\section*{A gyrator from two clocked reversers and a delay line}

I write port signals as $e^{j\omega t}$ with peak phasors. All ports are balanced pairs with the real reference resistance $Z_0$, and port currents count positive when they flow towards the line. At each port
\begin{equation}
a=\frac{v+Z_0 i}{2},\qquad b=\frac{v-Z_0 i}{2}
\end{equation}
are the incoming and outgoing voltage waves. The clock has period $T_m=1/f_m$ and $\omega_m=2\pi f_m$. Its waveform is $m(t)=+1$ in the first half period and $m(t)=-1$ in the second, so
\begin{equation}
m(t)^2=1,\qquad m(t+T_m/2)=-m(t)
\end{equation}
apart from the switching instants.

\subsection*{Problem 1: one polarity reverser}

Four switches join a port pair $(p_+,p_-)$ to a line pair $(l_+,l_-)$. For $m=+1$ the straight connections $p_+l_+$ and $p_-l_-$ are closed; for $m=-1$ the crossed connections $p_+l_-$ and $p_-l_+$ are closed. The other two switches are open. The switches are ideal and instantaneous. How do waves pass, and is anything reflected?

\paragraph{Solution.} Let $v_L$ and $i_L$ be the voltage at the line end and the current into it. Crossing the wires reverses both, hence
\begin{equation}
v_L=m\,v,\qquad i_L=m\,i .
\end{equation}
The instantaneous power $v_Li_L=m^2vi=vi$ is conserved. The wave sent into the line and the wave arriving from it are
\begin{equation}
a_L=\frac{v_L+Z_0i_L}{2}=m\,a,\qquad b_L=\frac{v_L-Z_0i_L}{2}=m\,b .
\end{equation}
Multiplying the second relation by $m$ gives $b=m\,b_L$. The outgoing port wave therefore contains no part of the incoming port wave: a reverser facing a line of characteristic resistance $Z_0$ reflects nothing, whatever the clock does. It acts as a multiplier by $m(t)$ in each direction.

\subsection*{Problem 2: two reversers and the quarter-period line}

I put one reverser at each end of a lossless, dispersionless line of characteristic resistance $Z_0$ and delay $T_m/4$. The left clock is $m(t)$. The right clock is the same wave, delayed by a quarter period: $m(t-T_m/4)$. Find the two-port in the time domain and at one frequency.

\paragraph{Solution.} A wave entering port 1 is multiplied at time $t-T_m/4$ by the left clock, and at time $t$ by the right clock:
\begin{equation}
b_2(t)=m(t-\tfrac{T_m}{4})\,m(t-\tfrac{T_m}{4})\,a_1(t-\tfrac{T_m}{4})=+a_1(t-\tfrac{T_m}{4}).
\end{equation}
A wave entering port 2 at time $t-T_m/4$ meets the right clock at the value $m(t-T_m/4-T_m/4)$, and then the left clock at $m(t)$:
\begin{equation}
b_1(t)=m(t)\,m(t-\tfrac{T_m}{2})\,a_2(t-\tfrac{T_m}{4})=-a_2(t-\tfrac{T_m}{4}).
\end{equation}
The clock has dropped out of both equations. The structure is time-varying inside and time-invariant at its ports, so it makes no sidebands. I used nothing about the signal's spectrum, so the statement holds at every frequency under the stated premises.

With $\theta=\omega T_m/4=\pi f/(2f_m)$ the scattering matrix is
\begin{equation}
S=e^{-j\theta}\begin{pmatrix}0&-1\\1&0\end{pmatrix}.
\end{equation}
This is the matrix of an ideal gyrator of gyration resistance $Z_0$ in cascade with a matched line of delay $T_m/4$. If the right clock leads by a quarter period instead of lagging, it changes sign, and the two directions exchange their signs.

The delay matters when I ask for impedances. From $Z=Z_0(1+S)(1-S)^{-1}$ I get, for $\cos\theta\neq0$,
\begin{equation}
Z=Z_0\begin{pmatrix}j\tan\theta&-1/\cos\theta\\1/\cos\theta&j\tan\theta\end{pmatrix}.
\end{equation}
The opposite transmission signs hold at all frequencies. The diagonal impedances vanish when $\theta$ is a multiple of $\pi$, which means $f=2nf_m$ with integer $n$.

\subsection*{Problem 3: where the sidebands go}

Inside the line the signal does have sidebands. Show in the frequency domain how they recombine, and what this demands of the line.

\paragraph{Solution.} The clock has the Fourier coefficients
\begin{equation}
c_n=\frac{1}{T_m}\int_0^{T_m}m(t)e^{-jn\omega_mt}\,dt=\frac{2}{j\pi n}\quad(n\ \text{odd}),\qquad c_n=0\quad(n\ \text{even}).
\end{equation}
A tone at $\omega$ entering port 1 travels along the line as components at $\omega+n\omega_m$, each delayed in phase by $\theta+n\pi/2$. The right clock has coefficients $c_le^{-jl\pi/2}$. At the output frequency $\omega+k\omega_m$ I have $l=k-n$, and the phases combine to
\begin{equation}
B_k^{\rightarrow}=e^{-j\theta}e^{-jk\pi/2}\sum_n c_nc_{k-n}.
\end{equation}
For odd $k$ one index of each product is even, so the sum vanishes. For $k=0$,
\begin{equation}
\sum_n c_nc_{-n}=\frac{8}{\pi^2}\sum_{n=1,3,5,\dots}\frac{1}{n^2}=\frac{8}{\pi^2}\,\frac{\pi^2}{8}=1 .
\end{equation}
For even $k\neq0$,
\begin{equation}
\sum_n c_nc_{k-n}=-\frac{4}{\pi^2k}\sum_{n\ \text{odd}}\left(\frac1n+\frac1{k-n}\right).
\end{equation}
The products decay as $1/n^2$, so I may sum over the window $|n|\le N$ and let $N$ grow. The terms $1/n$ cancel in pairs. The terms $1/(k-n)$ cancel in pairs up to $|k|$ leftovers, each at most $1/(N-|k|)$ in size, and these go to zero. Thus $B_k^{\rightarrow}$ is $e^{-j\theta}$ for $k=0$ and zero otherwise.

From port 2 the order is reversed. Component $n$ receives $e^{-jn\pi/2}$ from the right clock and another $e^{-jn\pi/2}$ from the line. For odd $n$ their product is $-1$, so
\begin{equation}
B_k^{\leftarrow}=-e^{-j\theta}\sum_nc_nc_{k-n}.
\end{equation}
The same sum appears with a minus sign. The nonreciprocity is a half turn shared by all odd clock harmonics.

The cancellation needs all components $\omega+n\omega_m$ to reach the far end with the right delay. Take $f$ different from every integer multiple of $f_m$. If the line carried the pair $n=\pm1$ and absorbed the rest without reflection, the amplitude at the signal frequency would be $8/\pi^2=0.811$ instead of 1.

\subsection*{Problem 4: a line of the wrong length}

The clocks stay a quarter period apart, but the line delay is $T_m/4+\delta$ with $|\delta|\le T_m/2$. Find the amplitude that stays at the signal frequency and the power lost to sidebands. Take $f$ different from every integer multiple of $f_m$.

\paragraph{Solution.} With $s=t-T_m/4-\delta$ the forward wave is
\begin{equation}
b_2(t)=p(s)\,a_1(s),\qquad p(s)=m(s)\,m(s+\delta).
\end{equation}
Backwards the clock product is $m(t)\,m(t-T_m/2-\delta)=-m(t)\,m(t-\delta)$, the same pattern with a minus sign and a time shift. The factor $p$ equals $-1$ for a time $|\delta|$ in each half period and $+1$ otherwise. Its mean is
\begin{equation}
p_0=1-\frac{4|\delta|}{T_m}.
\end{equation}
Since $p$ has period $T_m/2$, sidebands appear at $f+2kf_m$. Writing $p$ as 1 minus pulses of height 2 and width $|\delta|$, I find their amplitudes relative to the incoming tone:
\begin{equation}
|p_k|=\frac{2}{\pi|k|}\left|\sin\frac{2\pi k\delta}{T_m}\right| ,\qquad k\neq0 .
\end{equation}
The condition on $f$ keeps a sideband of the tone's negative-frequency half from landing on the tone. Because $p^2=1$, the total output power equals the input power, and the sidebands share the fraction $1-p_0^2$.

The plot below shows $p_0$ and the amplitude of each first-order sideband against the size of the delay error, for ideal switches and clocks kept a quarter period apart. The signal amplitude falls linearly from 1 and vanishes at $|\delta|=T_m/4$, where each first-order sideband peaks at 0.637. At $|\delta|=T_m/2$ these sidebands are gone again and the signal returns at full amplitude with its sign reversed.

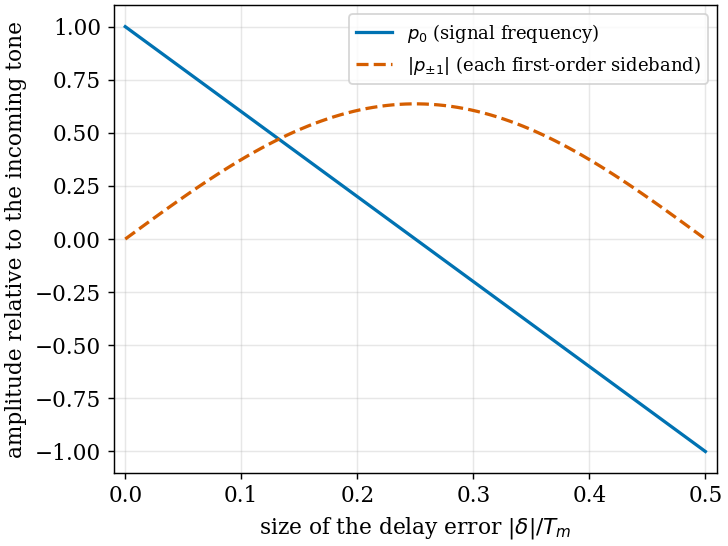

For a relative length error $\varepsilon$ at fixed wave speed, $\delta=\varepsilon T_m/4$. The result is then
\begin{equation}
p_0=1-|\varepsilon|,\qquad 1-p_0^2=2|\varepsilon|-\varepsilon^2 .
\end{equation}

\subsection*{Problem 5: switches with on-resistance}

Restore the correct delay. Each closed switch now has the resistance $R_\mathrm{on}$, and open switches pass no current. Does the two-port stay free of sidebands, and what does it lose?

\paragraph{Solution.} Two closed switches lie in the current loop at each end. With $r=2R_\mathrm{on}$,
\begin{equation}
v_L=m\,(v-r\,i),\qquad i_L=m\,i .
\end{equation}
This is a constant resistor $r$ on the port side, followed by an ideal reverser. The core between the two resistors is the time-invariant two-port of Problem 2, so no sidebands arise.

A series resistor between references $Z_0$ reflects $\rho$ and transmits $1-\rho$, with
\begin{equation}
\rho=\frac{r}{r+2Z_0}.
\end{equation}
Let $u=e^{-j\theta}$ and drive port 1 alone. Let $A_1,A_2$ be the waves entering the core and $B_1=-uA_2$, $B_2=uA_1$ those leaving it. Then $A_2=\rho B_2$ and
\begin{equation}
A_1=(1-\rho)a_1+\rho B_1=(1-\rho)a_1-\rho^2u^2A_1 .
\end{equation}
Solving for $A_1$ and passing through the outer resistors gives
\begin{equation}
S_{21}=\frac{(1-\rho)^2u}{1+\rho^2u^2},\qquad
S_{11}=\rho-\frac{\rho(1-\rho)^2u^2}{1+\rho^2u^2}.
\end{equation}
Driving port 2 gives $S_{12}=-S_{21}$ and $S_{22}=S_{11}$ by the same steps. The plus sign in the denominator is the signature of the gyrator: one round trip through the core reverses the wave.

The port currents are $(1-S_{11})a_1/Z_0$ and $-S_{21}a_1/Z_0$, so the fraction of incident power turned into heat is
\begin{equation}
D=\frac{r}{Z_0}\left(|1-S_{11}|^2+|S_{21}|^2\right)=1-|S_{11}|^2-|S_{21}|^2 .
\end{equation}

\subsection*{Problem 6: voltage and current on the switches}

Set $R_\mathrm{on}=0$. A switch withstands the peak voltage $V_\mathrm{max}$ when open and carries the peak current $I_\mathrm{max}$ when closed. Port 1 is fed from a matched source, and the load at port 2 reflects $\Gamma$ with $|\Gamma|\le1$. Which incident power is safe?

\paragraph{Solution.} In the straight state the open switch $p_+l_-$ has its end $l_-$ tied to $p_-$, so it bears the full port voltage $v$. The crossed state gives the same magnitude. Each closed switch carries the port current $i$. At port 1, $b_1=-u^2\Gamma a_1$; at port 2, $b_2=ua_1$ and $a_2=\Gamma b_2$. Hence at both ports
\begin{equation}
|v|\le(1+|\Gamma|)\,|a_1|,\qquad Z_0|i|\le(1+|\Gamma|)\,|a_1| .
\end{equation}
With incident power $P=|a_1|^2/(2Z_0)$, both ratings are respected if
\begin{equation}
P\le\frac{1}{(1+|\Gamma|)^2}\,\min\left(\frac{V_\mathrm{max}^2}{2Z_0},\ \frac{Z_0I_\mathrm{max}^2}{2}\right).
\end{equation}
A fully reflecting load costs a factor of 4 against a matched one.

\subsection*{Problem 7: a GaN switch version at 1 GHz}

I now size a model gyrator for a carrier at 1 GHz and an incident power of 20 W. The assumed parameters are a clock of 400 MHz, $Z_0=50$ $\Omega$, and GaN switches with $R_\mathrm{on}=1$ $\Omega$, $V_\mathrm{max}=100$ V and $I_\mathrm{max}=3$ A. The line is a parallel-plate model filled with wurtzite GaN, its $c$ axis normal to the plates. I leave out fringing fields and use the static dielectric constant along $c$, $\varepsilon_c=10.4$ at 300 K (compiled value, Ioffe Institute), at all line frequencies. Find the line length, the transmission, the heat, the power limit and the effect of an assumed length error of 2 per cent.

\paragraph{Solution.} The clock period is 2.50 ns and the line delay 0.625 ns. The electric field lies along $c$, so the wave speed is $c_0/\sqrt{\varepsilon_c}$, with $c_0$ the vacuum speed of light, and
\begin{equation}
\ell=\frac{c_0T_m}{4\sqrt{\varepsilon_c}}=58.1\ \text{mm}.
\end{equation}

At the carrier $\theta=225^\circ$. For ideal switches the forward phase is $-\theta$ and the backward phase is $180^\circ-\theta=-45^\circ$, at equal amplitude. With the assumed on-resistance, $\rho=0.0196$ and
\begin{equation}
|S_{21}|=|S_{12}|=0.961,\qquad |S_{11}|=0.0272 .
\end{equation}
The insertion loss is 0.344 dB in both directions, and $S_{12}=-S_{21}$ still holds. Of the 20 W, the switches turn 1.51 W into heat when the load is matched.

For the ratings I use the zero-resistance stresses of Problem 6. The voltage rating permits 100 W into a matched load and the current rating 225 W, so voltage sets the limit. For a fully reflecting load the safe power is 25 W, which still exceeds the required 20 W.

The carrier is not an integer multiple of the clock frequency, so Problem 4 applies, again with $R_\mathrm{on}=0$. The assumed length error amounts to 1.16 mm. It leaves the amplitude $p_0=0.980$ at the carrier and sends the power fraction 0.0396 into sidebands. The first-order pair ($k=\pm1$), at 0.200 GHz and 1.80 GHz, stands at −34.0 dB relative to the incoming tone. With the correct length this pair vanishes together with all other sidebands, and the model transmits with opposite signs in the two directions.